\section*{Singlet and triplet pair energies in MP2}

The second-order energy of a closed-shell molecule splits into a part from singlet-coupled electron pairs and a part from triplet-coupled pairs. The problems below derive this split, relate it to the same-spin and opposite-spin energies, and apply it to the $\sigma$--$\pi$ pairs of a model of ethylene.

\subsection*{Conventions}

The reference is a closed-shell Hartree--Fock determinant with real, canonical orbitals. Spatial orbitals $i,j$ are doubly occupied and $a,b$ are empty; every occupied orbital energy lies below every empty one. Capital letters $I,J,A,B$ denote the corresponding spin orbitals. Sums are unrestricted unless a restriction is written. Repulsion integrals use charge-cloud order,
\begin{equation}
(ia|jb)=\iint \phi_i(\mathbf r_1)\phi_a(\mathbf r_1)\,\frac{e^2}{4\pi\varepsilon_0 r_{12}}\,\phi_j(\mathbf r_2)\phi_b(\mathbf r_2)\,d\mathbf r_1 d\mathbf r_2 ,
\end{equation}
and two abbreviations are used throughout:
\begin{equation}
K_{ab}^{ij}=(ia|jb),\qquad D_{ij}^{ab}=\varepsilon_i+\varepsilon_j-\varepsilon_a-\varepsilon_b<0 .
\end{equation}
The starting point is the M\o ller--Plesset energy in spin orbitals,
\begin{equation}
E^{(2)}=\frac14\sum_{IJAB}\frac{\langle IJ||AB\rangle^2}{D_{ij}^{ab}} .
\label{eq:start}
\end{equation}
Here $\langle IJ||AB\rangle$ is the direct integral minus the one with $A$ and $B$ exchanged. The upper indices $ij$ and the indices of $D$ are dropped where they stay fixed.

\subsection*{Problem 1: The spin matrix of one orbital quadruple}

Fix the spatial orbitals $i,j,a,b$. Arrange the sixteen values of $\langle IJ||AB\rangle$ as a matrix whose rows are the spins of $(I,J)$ and whose columns are the spins of $(A,B)$. Find its eigenvalues and eigenvectors.

\paragraph{Solution.}
Let $I,J,A,B$ have spins $s,t,u,v$. Integration over spin gives
\begin{equation}
\langle IJ||AB\rangle=K_{ab}\,\delta_{su}\delta_{tv}-K_{ba}\,\delta_{sv}\delta_{tu},
\end{equation}
because the exchanged integral is $(ib|ja)=K_{ba}$. In the order $\alpha\alpha,\alpha\beta,\beta\alpha,\beta\beta$ the matrix is
\begin{equation}
G=\begin{pmatrix}
K_{ab}-K_{ba}&0&0&0\\
0&K_{ab}&-K_{ba}&0\\
0&-K_{ba}&K_{ab}&0\\
0&0&0&K_{ab}-K_{ba}
\end{pmatrix}
=K_{ab}\,\mathbf 1-K_{ba}\,P ,
\label{eq:G}
\end{equation}
where $P$ exchanges the two spins. The singlet function $(\alpha\beta-\beta\alpha)/\sqrt2$ changes sign under $P$. The three triplet functions $\alpha\alpha$, $(\alpha\beta+\beta\alpha)/\sqrt2$ and $\beta\beta$ do not. The eigenvalues are therefore
\begin{equation}
g_{\mathrm S}=K_{ab}+K_{ba}\ \text{(once)},\qquad
g_{\mathrm T}=K_{ab}-K_{ba}\ \text{(three times)} .
\label{eq:eig}
\end{equation}
The labels singlet and triplet refer to the spin of the pair taken from $i,j$, which equals the spin of the pair placed in $a,b$.

\subsection*{Problem 2: The energy in symmetric and antisymmetric parts}

Split $K_{ab}=S_{ab}+A_{ab}$ with
\begin{equation}
S_{ab}=\tfrac12(K_{ab}+K_{ba}),\qquad A_{ab}=\tfrac12(K_{ab}-K_{ba}),
\end{equation}
and express $E^{(2)}$ through $S$ and $A$. Recover the usual closed-shell formula.

\paragraph{Solution.}
The denominator does not depend on spin. The spin sum in Eq.~\eqref{eq:start} is thus the sum of the squares of all entries of $G$. As $G$ is real and symmetric, this sum is $\mathrm{Tr}\,G^2$, the sum of the squared eigenvalues. With $g_{\mathrm S}=2S_{ab}$ and $g_{\mathrm T}=2A_{ab}$,
\begin{equation}
\tfrac14\,\mathrm{Tr}\,G^2=\tfrac14\left(4S_{ab}^2+3\cdot4A_{ab}^2\right)=S_{ab}^2+3A_{ab}^2 .
\end{equation}
Summation over the spatial orbitals gives the central result:
\begin{equation}
E^{(2)}=E_{\mathrm S}+E_{\mathrm T},\qquad
E_{\mathrm S}=\sum_{ijab}\frac{S_{ab}^2}{D},\qquad
E_{\mathrm T}=3\sum_{ijab}\frac{A_{ab}^2}{D} .
\label{eq:main}
\end{equation}
The factor 3 counts the triplet components. Both energies are negative or zero, since the numerators are squares and $D<0$.

To recover the usual form, insert the definitions:
\begin{equation}
S_{ab}^2+3A_{ab}^2=K_{ab}^2+K_{ba}^2-K_{ab}K_{ba} .
\end{equation}
Since $D$ is unchanged when $a$ and $b$ are swapped, $K_{ba}^2$ and $K_{ab}^2$ have the same sum over $a,b$. Hence
\begin{equation}
E^{(2)}=\sum_{ijab}\frac{K_{ab}\,(2K_{ab}-K_{ba})}{D} .
\end{equation}

\subsection*{Problem 3: Same-spin and opposite-spin energies}

Let $E_{\mathrm{SS}}$ collect the terms of Eq.~\eqref{eq:start} in which $I$ and $J$ have equal spin, $\alpha\alpha$ and $\beta\beta$ together. Let $E_{\mathrm{OS}}$ collect the rest. Express both through $E_{\mathrm S}$ and $E_{\mathrm T}$.

\paragraph{Solution.}
The first and last rows of $G$ belong to equal spins. Each holds one nonzero entry, $2A_{ab}$, so that
\begin{equation}
E_{\mathrm{SS}}=\frac14\sum_{ijab}\frac{2\,(2A_{ab})^2}{D}=2\sum_{ijab}\frac{A_{ab}^2}{D} .
\end{equation}
The two middle rows belong to opposite spins. Their squared entries add up to $2(K_{ab}^2+K_{ba}^2)=4(S_{ab}^2+A_{ab}^2)$, which gives
\begin{equation}
E_{\mathrm{OS}}=\sum_{ijab}\frac{S_{ab}^2+A_{ab}^2}{D} .
\end{equation}
Comparison with Eq.~\eqref{eq:main} yields
\begin{equation}
E_{\mathrm{SS}}=\tfrac23E_{\mathrm T},\qquad
E_{\mathrm{OS}}=E_{\mathrm S}+\tfrac13E_{\mathrm T} .
\label{eq:spin}
\end{equation}
Two of the three triplet components, $\alpha\alpha$ and $\beta\beta$, are same-spin pairs. The third is a combination of $\alpha\beta$ and $\beta\alpha$ and is counted with the opposite-spin pairs. An opposite-spin energy is therefore not a singlet energy unless $E_{\mathrm T}=0$.

The inverse relations turn a program's spin components into pair-spin components:
\begin{equation}
E_{\mathrm T}=\tfrac32E_{\mathrm{SS}},\qquad
E_{\mathrm S}=E_{\mathrm{OS}}-\tfrac12E_{\mathrm{SS}} .
\end{equation}
Because $E_{\mathrm S}\le0$, they also imply $|E_{\mathrm{OS}}|\ge\frac12|E_{\mathrm{SS}}|$.

\subsection*{Problem 4: Energies of one distinct pair}

The sums in Eq.~\eqref{eq:main} contain both $ij$ and $ji$. Find the singlet and triplet energies of one distinct pair $i<j$, written as sums over distinct pairs of empty orbitals. What happens for $i=j$?

\paragraph{Solution.}
Exchanging the two electrons' coordinates gives $(ja|ib)=(ib|ja)$, that is, $K_{ab}^{ji}=K_{ba}^{ij}$. Hence $S_{ab}^{ji}=S_{ab}^{ij}$ and $A_{ab}^{ji}=-A_{ab}^{ij}$. The squares are equal, and the two orders of $i,j$ contribute a factor 2. For $a\ne b$ the two orders of $a,b$ contribute another factor 2. With $4S_{ab}^2=(K_{ab}+K_{ba})^2$ and $4A_{ab}^2=(K_{ab}-K_{ba})^2$,
\begin{equation}
e_{ij}^{\mathrm S}=\sum_{a<b}\frac{(K_{ab}+K_{ba})^2}{D}+2\sum_a\frac{K_{aa}^2}{D},\qquad
e_{ij}^{\mathrm T}=3\sum_{a<b}\frac{(K_{ab}-K_{ba})^2}{D} .
\label{eq:pair}
\end{equation}
For $i=j$ the relation $K_{ab}^{ii}=K_{ba}^{ii}$ makes $A_{ab}$ vanish. Two electrons from the same spatial orbital thus form a singlet pair and have no triplet energy. Triplet energy requires two different occupied orbitals, such as $\sigma$ and $\pi$.

\subsection*{Problem 5: Symmetry of the $\sigma$--$\pi$ pair}

Describe the double bond of ethylene by four orbitals: $\sigma$ and $\pi$ occupied, $\sigma^*$ and $\pi^*$ empty. Reflection in the molecular plane leaves $\sigma,\sigma^*$ unchanged and reverses the sign of $\pi,\pi^*$. Reduce the pair energies for $i=\sigma$, $j=\pi$ to two integrals.

\paragraph{Solution.}
The repulsion operator is unchanged when both electrons are reflected. An integral with an odd number of $\pi$-type orbitals equals its own negative and vanishes. The occupied pair supplies one such orbital, so the empty pair must supply exactly one more. This excludes $\sigma^*\sigma^*$ and $\pi^*\pi^*$ and leaves the integrals
\begin{equation}
K_1=(\sigma\sigma^*|\pi\pi^*),\qquad K_2=(\sigma\pi^*|\pi\sigma^*) .
\end{equation}
One distinct empty pair remains in Eq.~\eqref{eq:pair}:
\begin{equation}
e^{\mathrm S}=\frac{(K_1+K_2)^2}{D},\qquad
e^{\mathrm T}=\frac{3(K_1-K_2)^2}{D},\qquad
D=\varepsilon_\sigma+\varepsilon_\pi-\varepsilon_{\sigma^*}-\varepsilon_{\pi^*} .
\label{eq:sp}
\end{equation}
Their sum is
\begin{equation}
e=\frac{4\,(K_1^2+K_2^2-K_1K_2)}{D} .
\label{eq:sum}
\end{equation}
Reversing the sign of any one orbital reverses both $K_1$ and $K_2$, and the energies stay the same.

\subsection*{Problem 6: Pair energies of the ethylene model}

Build the orbitals from an in-plane hybrid $h_n$ and an out-of-plane orbital $p_n$ on each carbon atom $n=1,2$, all four taken as orthonormal:
\begin{equation}
\sigma,\sigma^*=\frac{h_1\pm h_2}{\sqrt2},\qquad
\pi,\pi^*=\frac{p_1\pm p_2}{\sqrt2} .
\end{equation}
The model drops charge clouds formed from orbitals on different atoms, and it sets $(h_1p_1|h_2p_2)=0$. It keeps three integrals, with assumed values:
\begin{itemize}
\item $J=(h_1h_1|p_1p_1)=(h_2h_2|p_2p_2)$, assumed to be $12$ eV;
\item $J'=(h_1h_1|p_2p_2)=(h_2h_2|p_1p_1)$, assumed to be $8$ eV;
\item $X=(h_1p_1|h_1p_1)=(h_2p_2|h_2p_2)$, assumed to be $1.5$ eV.
\end{itemize}
The orbital energies are also assumed: $-17$ eV for $\sigma$, $-10$ eV for $\pi$, $5$ eV for $\pi^*$ and $18$ eV for $\sigma^*$. Find the pair energies and their spin components.

\paragraph{Solution.}
The charge clouds in $K_1$ are
\begin{equation}
\sigma\sigma^*=\tfrac12(h_1^2-h_2^2),\qquad \pi\pi^*=\tfrac12(p_1^2-p_2^2) .
\end{equation}
Both clouds in $K_2$, $\sigma\pi^*$ and $\pi\sigma^*$, reduce to $\frac12(h_1p_1-h_2p_2)$ once the two-atom products are dropped. The integrals follow:
\begin{equation}
K_1=\tfrac14(2J-2J')=\tfrac12(J-J'),\qquad K_2=\tfrac14(2X)=\tfrac12X .
\end{equation}
Their values are $K_1=2$ eV and $K_2=0.750$ eV, and the denominator is $D=-50$ eV. Equations~\eqref{eq:sp} and \eqref{eq:spin} then give the following energies, which are results of the model.

\begin{center}
\begin{tabular}{lr}
Contribution & Energy (meV)\\
\hline
Singlet, $e^{\mathrm S}$ & $-151.25$\\
Triplet, all three components, $e^{\mathrm T}$ & $-93.75$\\
Sum, $e$ & $-245.00$\\
\hline
Same spin, $\frac23e^{\mathrm T}$ & $-62.50$\\
Opposite spin, $e^{\mathrm S}+\frac13e^{\mathrm T}$ & $-182.50$
\end{tabular}
\end{center}

A direct evaluation from the integrals confirms the last two rows. The opposite-spin energy is $2(K_1^2+K_2^2)/D=-182.50$ meV, and the same-spin energy is $2(K_1-K_2)^2/D=-62.50$ meV.

The ratio $K_2/K_1=X/(J-J')$ sets the balance between the two pair spins. For $X=0$ the integral $K_2$ vanishes, and Eq.~\eqref{eq:sp} assigns three quarters of the pair energy to the triplet. With the assumed integrals, the triplet fraction is $0.383$. The sum changes as well: by Eq.~\eqref{eq:sum} it is $4K_1^2/D=-320.00$ meV for $X=0$, and $X$ shifts it by
\begin{equation}
\frac{4K_2(K_2-K_1)}{D}>0\qquad\text{for }0<K_2<K_1 .
\end{equation}
In this model exchange strengthens the singlet contribution and weakens the triplet contribution by more, so the total correlation energy of the $\sigma$--$\pi$ pair becomes smaller in magnitude.

The exchange integral $X$ is varied in the plot of the singlet energy, the triplet energy and their sum, with $J=12$ eV, $J'=8$ eV and the orbital energies held fixed. The triplet dominates at small $X$, but the singlet already dominates at the assumed value. The sum is smallest in magnitude at $X=\frac12(J-J')$; beyond this point the growing singlet contribution outweighs the loss of triplet energy.

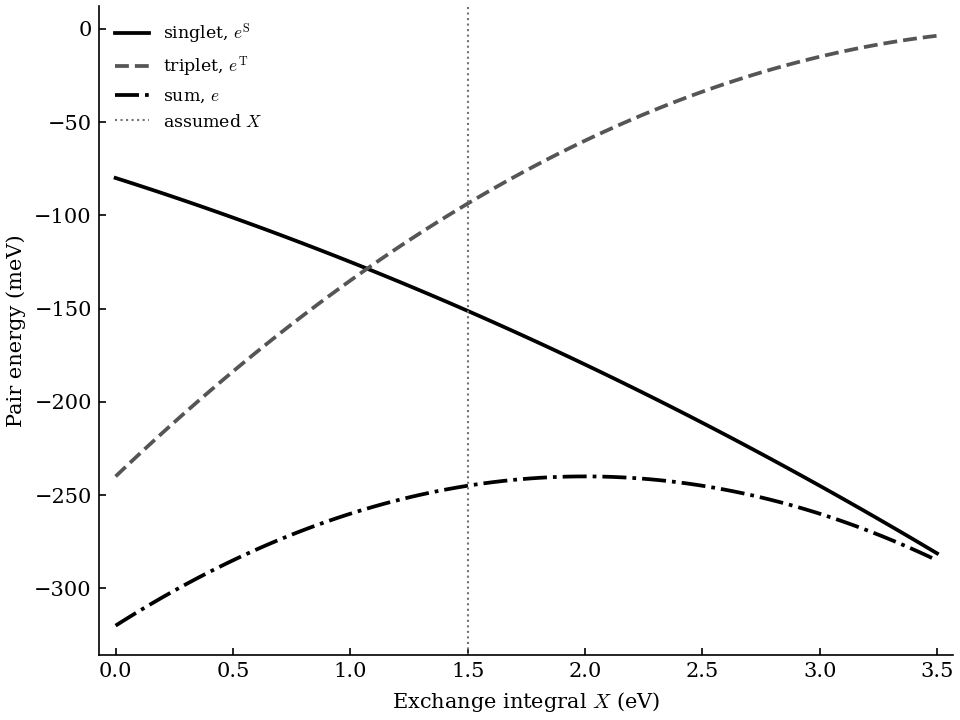

